\paragraph{Premises and notation.}
Atomic units and a fixed right-handed Cartesian frame with unit vectors $\mathbf e_x,\mathbf e_y,\mathbf e_z$ are used. An unnormalised primitive Cartesian Gaussian with exponent $\alpha>0$ and non-negative integer powers $a=(a_x,a_y,a_z)$ is
\begin{equation}\label{prim}
\phi_a(\boldsymbol\xi)=\xi_x^{a_x}\xi_y^{a_y}\xi_z^{a_z}\,e^{-\alpha\xi^2},
\end{equation}
where $\boldsymbol\xi$ is the electron position measured from the centre $\mathbf A$. Three more functions have powers $b,c,d$, exponents $\beta,\gamma,\delta$ and centres $\mathbf B,\mathbf C,\mathbf D$. Their repulsion integral is
\begin{equation}\label{eri}
I=(ab|cd)=\iint\frac{\phi_a(\boldsymbol\xi_A)\phi_b(\boldsymbol\xi_B)\,\phi_c(\boldsymbol\xi_C)\phi_d(\boldsymbol\xi_D)}{r_{12}}\,d^3r_1\,d^3r_2 ,
\end{equation}
with $\boldsymbol\xi_A=\mathbf r_1-\mathbf A$, $\boldsymbol\xi_B=\mathbf r_1-\mathbf B$, $\boldsymbol\xi_C=\mathbf r_2-\mathbf C$, $\boldsymbol\xi_D=\mathbf r_2-\mathbf D$ and $r_{12}=|\mathbf r_1-\mathbf r_2|$. The letter $X$ runs over the four centres, and $\mathbf g_X=\nabla_XI$ is the gradient with respect to one of them. The symbol $a\pm1_i$ means that the power along axis $i$ is raised or lowered by one. A shell is the set of functions with the same centre, exponent and degree $a_x+a_y+a_z$. A shell quartet is the set of integrals with one function from each of four given shells.

\paragraph{What a derivative holds fixed.}
The twelve centre coordinates are separate variables, even where two centres occupy the same point. Exponents, powers and the axes along which the powers are counted stay fixed: a displaced $p_x$ function is still a $p_x$ function.

\paragraph{Why the derivative may be taken inside the integral.}
Let the centres vary in a bounded region. Since $|\mathbf r-\mathbf X|^2\ge r^2/2-X^2$, and a polynomial is bounded by a constant times any growing Gaussian, the integrand and its first derivatives are bounded by a constant times $e^{-\kappa(r_1^2+r_2^2)}/r_{12}$ for some $\kappa>0$. This bound is integrable, because $1/r_{12}$ is locally integrable in three dimensions. By dominated convergence $I$ is continuously differentiable, and its derivatives are the integrals of the differentiated integrand.

\paragraph{The derivative of one function.}
The product rule applied to Eq.~\eqref{prim} gives
\begin{equation}\label{dxi}
\frac{\partial\phi_a}{\partial\xi_i}=a_i\,\phi_{a-1_i}-2\alpha\,\phi_{a+1_i}.
\end{equation}
A term with a negative power has a zero coefficient and is dropped. The centre enters through $\boldsymbol\xi_A=\mathbf r_1-\mathbf A$, so $\partial/\partial A_i=-\partial/\partial\xi_{A,i}$ and
\begin{equation}\label{grad}
g_{Ai}=2\alpha\,(a+1_i,b|cd)-a_i\,(a-1_i,b|cd).
\end{equation}
The other three gradients follow with their own exponents and powers. Each of the twelve derivatives thus contains an integral whose total degree is one higher than that of $I$.

\paragraph{Translation.}
Add the same vector $\mathbf t$ to all four centres and substitute $\mathbf r_1=\mathbf r_1'+\mathbf t$, $\mathbf r_2=\mathbf r_2'+\mathbf t$ in Eq.~\eqref{eri}. The Jacobian is one, the domain is still all space, and $r_{12}$ and the four vectors $\boldsymbol\xi_X$ regain their original form. Hence $I$ does not depend on $\mathbf t$. Differentiating with respect to $\mathbf t$ at $\mathbf t=0$ gives
\begin{equation}\label{trans}
\mathbf g_A+\mathbf g_B+\mathbf g_C+\mathbf g_D=0 .
\end{equation}
These three relations hold for each integral separately, whatever its powers.

\paragraph{What a rotation of the centres does.}
Let $O$ be the rotation through the angle $\theta$ about the axis $\mathbf e_k$ through the origin, counted positive by the right-hand rule. Replace each centre $\mathbf X$ by $O\mathbf X$ and substitute $\mathbf r_1=O\mathbf r_1'$, $\mathbf r_2=O\mathbf r_2'$. Again the Jacobian is one and $r_{12}$ keeps its form, but now $\mathbf r_1-O\mathbf A=O(\mathbf r_1'-\mathbf A)$, and likewise for the other centres. With the primes dropped,
\begin{equation}\label{finite}
I(O\mathbf A,O\mathbf B,O\mathbf C,O\mathbf D)=\iint\frac{\phi_a(O\boldsymbol\xi_A)\phi_b(O\boldsymbol\xi_B)\,\phi_c(O\boldsymbol\xi_C)\phi_d(O\boldsymbol\xi_D)}{r_{12}}\,d^3r_1\,d^3r_2 .
\end{equation}
The exponentials are unchanged, since $|O\boldsymbol\xi|=|\boldsymbol\xi|$. Each monomial becomes a homogeneous polynomial of the same degree. Rotating the centres therefore turns $I$ into a linear combination of the integrals of its shell quartet, taken at the original centres, with coefficients that are smooth in $\theta$.

\paragraph{The infinitesimal form.}
For any vector $\mathbf v$, the derivative of $O\mathbf v$ at $\theta=0$ is $\mathbf e_k\times\mathbf v$. By the chain rule and the cyclic property of the triple product, the left side of Eq.~\eqref{finite} has the derivative
\begin{equation}\label{left}
\sum_X(\mathbf e_k\times\mathbf X)\cdot\mathbf g_X=\sum_X(\mathbf X\times\mathbf g_X)_k .
\end{equation}
The derivative of the right side is a sum of four integrals, in each of which one factor $\phi$ is replaced by $(\boldsymbol\xi\times\nabla_\xi)_k\phi$. Let $\epsilon_{kij}$ be the Levi-Civita symbol, with $\epsilon_{xyz}=1$. Multiplication by $\xi_i$ raises the power along $i$, so Eq.~\eqref{dxi} gives
\begin{equation}\label{curl}
(\boldsymbol\xi\times\nabla_\xi)_k\,\phi_a=\sum_{ij}\epsilon_{kij}\bigl(a_j\,\phi_{a+1_i-1_j}-2\alpha\,\phi_{a+1_i+1_j}\bigr).
\end{equation}
The function $\phi_{a+1_i+1_j}$ is symmetric in $i$ and $j$ and cancels against the antisymmetric symbol. This removes both the exponent and the functions of higher degree.

\paragraph{The on-site operator and its sign.}
Define $\hat S_k=-(\boldsymbol\xi\times\nabla_\xi)_k$. Exchanging the names $i$ and $j$ in the surviving term of Eq.~\eqref{curl} absorbs the minus sign:
\begin{equation}\label{onsite}
\hat S_k\phi_a=\sum_{ij}\epsilon_{kij}\,a_i\,\phi_{a-1_i+1_j}.
\end{equation}
With this sign, $\hat S_k\phi_a$ is the derivative at $\theta=0$ of $\phi_a(O^{-1}\boldsymbol\xi)$, which is the function turned through $+\theta$ about its own centre. For the $z$ axis,
\begin{equation}
\hat S_z\phi_a=a_x\,\phi_{a-1_x+1_y}-a_y\,\phi_{a+1_x-1_y}.
\end{equation}
Thus $\hat S_z$ annihilates $s$ and $p_z$, sends $p_x$ to $p_y$ and $p_y$ to $-p_x$, and sends the unnormalised $d_{xy}$ to $d_{yy}-d_{xx}$.

\paragraph{The rotational relation.}
Let $S_k$ be the sum of the four integrals in which $\hat S_k$ acts on one function at a time:
\begin{equation}\label{svec}
\begin{aligned}
S_k=\sum_{ij}\epsilon_{kij}\bigl[\,&a_i\,(a-1_i+1_j,b|cd)+b_i\,(a,b-1_i+1_j|cd)\\
{}+{}&c_i\,(ab|c-1_i+1_j,d)+d_i\,(ab|c,d-1_i+1_j)\bigr].
\end{aligned}
\end{equation}
The derivative of the right side of Eq.~\eqref{finite} is $-S_k$. Equating it to Eq.~\eqref{left} for each of the three axes gives
\begin{equation}\label{rot}
\sum_X\mathbf X\times\mathbf g_X+\mathbf S=0 .
\end{equation}
The first term is the change of $I$ when the centres are carried round the axis with their functions kept parallel to themselves. The second is the change when the functions are turned on their sites. The vector $\mathbf S$ consists of undifferentiated integrals of the same shell quartet, and it vanishes for four $s$ functions.

\paragraph{Why the origin does not matter.}
Measuring the centres from a point $\mathbf X_0$ changes the first term of Eq.~\eqref{rot} by $-\mathbf X_0\times\sum_X\mathbf g_X$, which is zero by Eq.~\eqref{trans}. The integrals in $\mathbf S$ are themselves translationally invariant. The origin may therefore be placed on any centre.

\paragraph{Contraction and normalisation.}
Equations~\eqref{trans}, \eqref{svec} and \eqref{rot} are linear in the integrals, and their coefficients contain no exponent. They hold unchanged for contracted functions, provided that all members of a shell combine the unnormalised primitives with the same position-independent coefficients. Normalising the members separately changes Eq.~\eqref{onsite}. For a power $m$,
\begin{equation}
\int_{-\infty}^{\infty}\xi^{2m}e^{-2\alpha\xi^2}d\xi=\frac{(2m-1)!!}{(4\alpha)^m}\sqrt{\frac{\pi}{2\alpha}},\qquad(-1)!!=1,
\end{equation}
so within a shell the normalising factor $N_a$ is proportional to $[(2a_x-1)!!\,(2a_y-1)!!\,(2a_z-1)!!]^{-1/2}$. For normalised functions each coefficient $a_i\ge1$ in Eq.~\eqref{onsite} is multiplied by
\begin{equation}
\frac{N_a}{N_{a-1_i+1_j}}=\sqrt{\frac{2a_j+1}{2a_i-1}},\qquad i\ne j .
\end{equation}
This factor is one in a $p$ shell and $1/\sqrt3$ for the step from $d_{xx}$ to $d_{xy}$. The functions below remain unnormalised.

\paragraph{When the six relations are independent.}
Regard the undifferentiated integrals as known. Equations~\eqref{trans} and \eqref{rot} are then six linear equations for twelve derivatives, and they are consistent because the true gradients solve them. The number of independent derivatives means here the number that these equations leave free, which is twelve minus their rank. To find the rank, weight the translational equations with a vector $\mathbf t$ and the rotational ones with a vector $\boldsymbol\omega$, and add:
\begin{equation}\label{comb}
\sum_X(\mathbf t+\boldsymbol\omega\times\mathbf X)\cdot\mathbf g_X=-\boldsymbol\omega\cdot\mathbf S .
\end{equation}
The weights describe a linear dependence if and only if all four brackets vanish. Subtracting the bracket of $\mathbf A$ from the others turns this condition into
\begin{equation}\label{null}
\mathbf t=-\boldsymbol\omega\times\mathbf A,\qquad\boldsymbol\omega\times(\mathbf X-\mathbf A)=0\quad(X=B,C,D).
\end{equation}
If the centres are not collinear, two of the differences $\mathbf X-\mathbf A$ are linearly independent. A vector parallel to both is zero, so $\boldsymbol\omega=0$ and then $\mathbf t=0$. The rank is six, and \emph{six of the twelve first derivatives are independent for non-collinear centres}. The argument includes centres that lie in one plane.

\paragraph{Collinear and shared centres.}
If the centres lie on a line with direction $\mathbf n$ and do not all coincide, Eq.~\eqref{null} has the one-parameter family of solutions $\boldsymbol\omega\parallel\mathbf n$. The rank is five and seven derivatives remain free. The lost equation becomes, by Eq.~\eqref{comb}, the condition $\mathbf n\cdot\mathbf S=0$ on undifferentiated integrals. For $(p_xp_y|ss)$ with centres on the $z$ axis it reads $(p_yp_y|ss)=(p_xp_x|ss)$. If all four centres coincide, $\boldsymbol\omega$ is arbitrary, the rank is three and $\mathbf S=0$.

When several functions move with one nucleus, the chain rule makes the nuclear gradient the sum of their $\mathbf g_X$. They share the same $\mathbf X$, so both relations hold with the sums taken over distinct nuclei. The same rank argument leaves $3N-6$ free derivatives for $N$ non-collinear nuclei and $3N-5$ for $N\ge2$ collinear ones.

\paragraph{Which six may be chosen.}
Among four non-collinear centres, three form a triangle. Both relations treat the centres alike, so call these three $\mathbf A,\mathbf B,\mathbf C$. Put the origin at $\mathbf A$ and take a right-handed orthonormal triad, numbered 1, 2, 3, in which $\mathbf B=(B_1,0,0)$ and $\mathbf C=(C_1,C_2,0)$. Then $B_1C_2\ne0$. The cross product has the same form in every such triad, so $\mathbf g_X$ and $\mathbf S$ can be resolved along it without redefining the basis functions. With $\mathbf K=\mathbf S+\mathbf D\times\mathbf g_D$, Eq.~\eqref{rot} reads
\begin{equation}
\begin{aligned}
C_2\,g_{C3}+K_1&=0,\\
-B_1\,g_{B3}-C_1\,g_{C3}+K_2&=0,\\
B_1\,g_{B2}+C_1\,g_{C2}-C_2\,g_{C1}+K_3&=0 .
\end{aligned}
\end{equation}
Take $g_{B1}$, $g_{C1}$, $g_{C2}$ and the three components of $\mathbf g_D$ as independent. The other six follow in the order
\begin{equation}\label{solve}
\begin{aligned}
g_{C3}&=-K_1/C_2,\\
g_{B3}&=(K_2-C_1\,g_{C3})/B_1,\\
g_{B2}&=-(K_3+C_1\,g_{C2}-C_2\,g_{C1})/B_1,\\
\mathbf g_A&=-\mathbf g_B-\mathbf g_C-\mathbf g_D .
\end{aligned}
\end{equation}
An arbitrary set of six does not serve. For instance, $\mathbf g_C$ and $\mathbf g_D$ do not determine the rest: adding a multiple of $\mathbf B-\mathbf A$ to $\mathbf g_B$ and subtracting it from $\mathbf g_A$ leaves both relations satisfied.

\paragraph{How the six divide in a plane.}
Let $n_z=a_z+b_z+c_z+d_z$. Reversing the $z$ coordinates of all centres and substituting $z_1\to-z_1$, $z_2\to-z_2$ in Eq.~\eqref{eri} multiplies $I$ by $(-1)^{n_z}$. Now let the centres be non-collinear and lie in the plane $z=0$.

For even $n_z$, the integral is an even function of the $z$ coordinate of any one centre while the others stay in the plane, so all four $g_{Xz}$ vanish. The eight in-plane derivatives obey the $x$ and $y$ components of Eq.~\eqref{trans} and the $z$ component of Eq.~\eqref{rot}, which leaves five independent.

For odd $n_z$, the integral vanishes for every arrangement in the plane, and so do its eight in-plane derivatives. The four $g_{Xz}$ obey the $z$ component of Eq.~\eqref{trans} and the $x$ and $y$ components of Eq.~\eqref{rot}, which leaves one independent. The operators $\hat S_x$ and $\hat S_y$ change $n_z$ by one, so the on-site terms of an odd integral are even integrals, which reflection does not force to vanish.

\paragraph{A closed form to compare with.}
Put $p=\alpha+\beta$, $q=\gamma+\delta$, $\mu=\alpha\beta/p$, $\nu=\gamma\delta/q$, $\rho=pq/(p+q)$ and
\begin{equation}
\begin{gathered}
\mathbf P=\frac{\alpha\mathbf A+\beta\mathbf B}{p},\qquad\mathbf Q=\frac{\gamma\mathbf C+\delta\mathbf D}{q},\\
\mathbf U=\mathbf A-\mathbf B,\qquad\mathbf V=\mathbf C-\mathbf D,\qquad\mathbf R=\mathbf P-\mathbf Q .
\end{gathered}
\end{equation}
By the Gaussian product theorem, four $s$ functions multiply to $e^{-\mu U^2-\nu V^2}e^{-p|\mathbf r_1-\mathbf P|^2-q|\mathbf r_2-\mathbf Q|^2}$. Insert $1/r_{12}=(2/\sqrt\pi)\int_0^\infty e^{-\eta^2r_{12}^2}d\eta$. Each Cartesian direction then contributes a two-dimensional Gaussian integral whose quadratic form has the determinant $\Delta=pq+(p+q)\eta^2$. Completing the square gives $\pi\Delta^{-1/2}e^{-pq\eta^2R_i^2/\Delta}$ for direction $i$, so
\begin{equation}
(ss|ss)=2\pi^{5/2}e^{-\mu U^2-\nu V^2}\int_0^\infty\Delta^{-3/2}e^{-pq\eta^2R^2/\Delta}\,d\eta .
\end{equation}
The substitution $t^2=\eta^2/(\rho+\eta^2)$ turns the exponent into $-\rho R^2t^2$ and $\Delta^{-3/2}d\eta$ into $dt/(pq\sqrt{p+q})$. Hence $(ss|ss)=W_0$, where
\begin{equation}\label{wm}
W_m=\frac{2\pi^{5/2}e^{-\mu U^2-\nu V^2}}{pq\sqrt{p+q}}\int_0^1t^{2m}e^{-\rho R^2t^2}dt .
\end{equation}
The vectors $\mathbf U,\mathbf V,\mathbf R$ are linear in the centres. In the order $A,B,C,D$ their coefficients are $u_X=(1,-1,0,0)$, $v_X=(0,0,1,-1)$ and $w_X=(\alpha/p,\beta/p,-\gamma/q,-\delta/q)$. The chain rule gives
\begin{equation}\label{dw}
\frac{\partial W_m}{\partial X_j}=-2(\mu u_XU_j+\nu v_XV_j)W_m-2\rho\,w_XR_jW_{m+1}.
\end{equation}
Equation~\eqref{grad} with all powers zero states that $\partial W_0/\partial A_i=2\alpha\,(p_is|ss)$. Therefore
\begin{equation}\label{ps}
I_i\equiv(p_is|ss)=-\frac{\beta}{p}U_iW_0-\frac{\rho}{p}R_iW_1 ,
\end{equation}
and one more differentiation gives all twelve derivatives without use of the invariance relations:
\begin{equation}\label{direct}
\frac{\partial I_i}{\partial X_j}=-\frac{\beta u_XW_0+\rho w_XW_1}{p}\,\mathbf e_i\cdot\mathbf e_j-\frac{\beta}{p}U_i\frac{\partial W_0}{\partial X_j}-\frac{\rho}{p}R_i\frac{\partial W_1}{\partial X_j}.
\end{equation}

\paragraph{A planar quartet in $\mathrm{C_2H_4}$.}
Take a planar model of the molecule with an assumed carbon--carbon distance of 2.5 bohr, an assumed carbon--hydrogen distance of 2.0 bohr and an assumed hydrogen--carbon--carbon angle of 120 degrees. The carbon atoms are at $\mathbf A=0$ and $\mathbf B=(2.500,0,0)$. A hydrogen atom bound to the first is at $\mathbf C=(-1.000,1.732,0)$, and the hydrogen atom trans to it is at $\mathbf D=\mathbf B-\mathbf C=(3.500,-1.732,0)$. The triad 1, 2, 3 thus coincides with $x,y,z$. Place a primitive $p$ shell on $\mathbf A$ and $s$ primitives on the other centres, with assumed exponents $\alpha=0.5$, $\beta=0.3$, $\gamma=0.4$ and $\delta=0.2$ in $\mathrm{bohr}^{-2}$. All results belong to this model, are in atomic units and are rounded after the calculation.

Equation~\eqref{wm} gives $W_0=0.244212$, $W_1=0.077567$ and $W_2=0.045576$. Equation~\eqref{ps} then gives $I_x=0.214405$, $I_y=0.019193$ and $I_z=0$. For the even integral $I_x$ and the odd integral $I_z$, Eqs.~\eqref{dw} and \eqref{direct} yield the derivatives below. Those not listed vanish by reflection, and an asterisk marks the independent ones.

\begin{center}
\begin{tabular}{clll}
\hline
$X$ & $\partial I_x/\partial X_x$ & $\partial I_x/\partial X_y$ & $\partial I_z/\partial X_z$\\
\hline
$A$ & $0.076616$ & $0.015879$ & $-0.112356$\\
$B$ & $-0.129111$* & $0.009527$ & $0.079113$\\
$C$ & $0.292283$* & $-0.214996$* & $0.022162$\\
$D$ & $-0.239788$* & $0.189590$* & $0.011081$*\\
\hline
\end{tabular}
\end{center}

For $I_x$, Eq.~\eqref{svec} gives $\mathbf S=(0,-I_z,I_y)=(0,0,I_y)$. The marked entries give the moments $(\mathbf C\times\mathbf g_C)_z=-0.291252$ and $(\mathbf D\times\mathbf g_D)_z=0.248241$. By Eq.~\eqref{solve},
\begin{equation}
g_{By}=-\frac{I_y+(\mathbf C\times\mathbf g_C)_z+(\mathbf D\times\mathbf g_D)_z}{B_x}=0.009527,
\end{equation}
and translation then gives $g_{Ax}=0.076616$ and $g_{Ay}=0.015879$. All three equal the direct values. The moments of the four gradients add up to $-0.019193$, which is $-I_y$. Leaving out the on-site term would shift $g_{By}$ by $I_y/B_x$, to the wrong value $0.017204$.

For $I_z$, Eq.~\eqref{svec} gives $\mathbf S=(-I_y,I_x,0)$. The single marked entry gives $K_1=-I_y+D_y\,g_{Dz}=-0.038386$ and $K_2=I_x-D_x\,g_{Dz}=0.175621$. Equation~\eqref{solve} returns $g_{Cz}=0.022162$, $g_{Bz}=0.079113$ and $g_{Az}=-0.112356$, again the direct values. Five derivatives of the even integral and one of the odd integral, together with the undifferentiated integrals $I_x$ and $I_y$, determine every entry of the table.

The gap between the true $g_{By}$ of $I_x$ and the value found without the on-site term persists as the hydrogen--carbon--carbon angle is opened, and closes only where the four centres become collinear and both values vanish. The figure shows the two against this angle, with the exponents, the distances of 2.5 and 2.0 bohr and the condition $\mathbf D=\mathbf B-\mathbf C$ held fixed. Their difference is $I_y/B_x$, which is comparable to the derivative itself throughout the range shown.

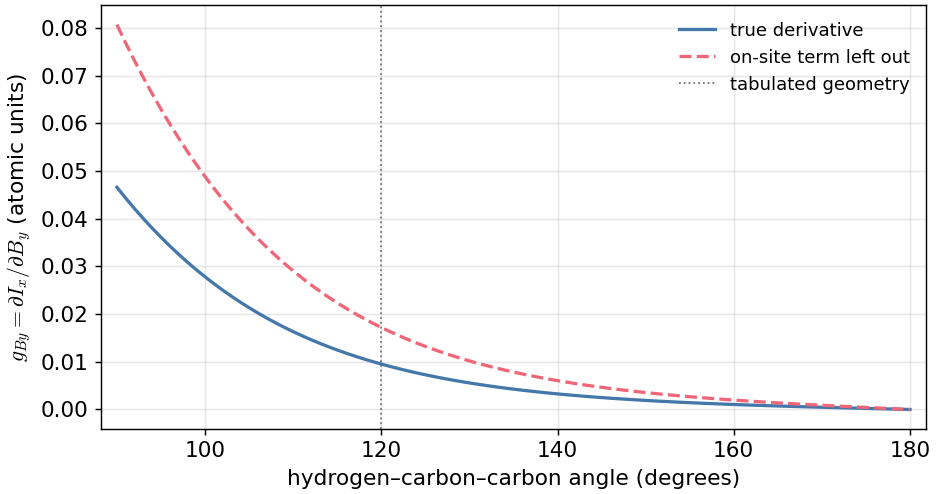

